# How much overlap can the shortcut take?

I want one overlap limit $S$ for quick estimates of how strongly an atom binds to a metal. The model has independent electrons, round-number parameters and a filled atomic orbital below the metal's band. The shortcut keeps only terms in $S^2$. Its error should stay under 0.01 eV at all four band fillings.

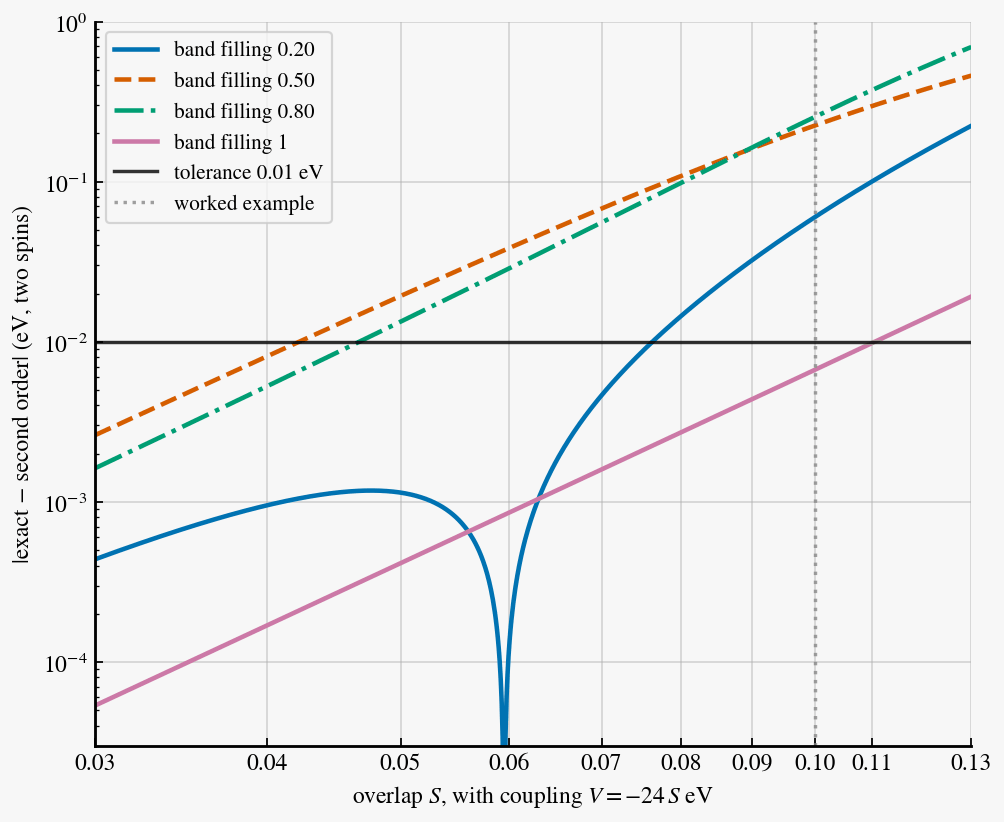

## The blue notch

Near $S=0.059$ the blue error plunges. Is the shortcut especially good there, or are two errors cancelling?

Flipping the orbital's sign flips both $S$ and the coupling $V$ but changes no energy, so only even powers occur. The first two left out could oppose each other:

$$\text{error}\approx \pm(aS^4-bS^6),\qquad a,b>0.$$

This vanishes at $S^2=a/b$ and has its hump at $S^2=2a/3b$. The hump should therefore sit at $\sqrt{2/3}\approx0.82$ times the notch position: $0.82\times0.059\approx0.048$. I check the top of the blue hump, and it fits. Cancellation it is, and a small change in $S$ spoils it.

## My setting

So I ignore the notch and follow the black line from the left to the first curve that crosses it. That overlap is my ceiling. With $V=-24\,S$ eV, it allows a coupling of about 1 eV in size. The half-filled band sets the limit, while the full band would allow more than twice as much.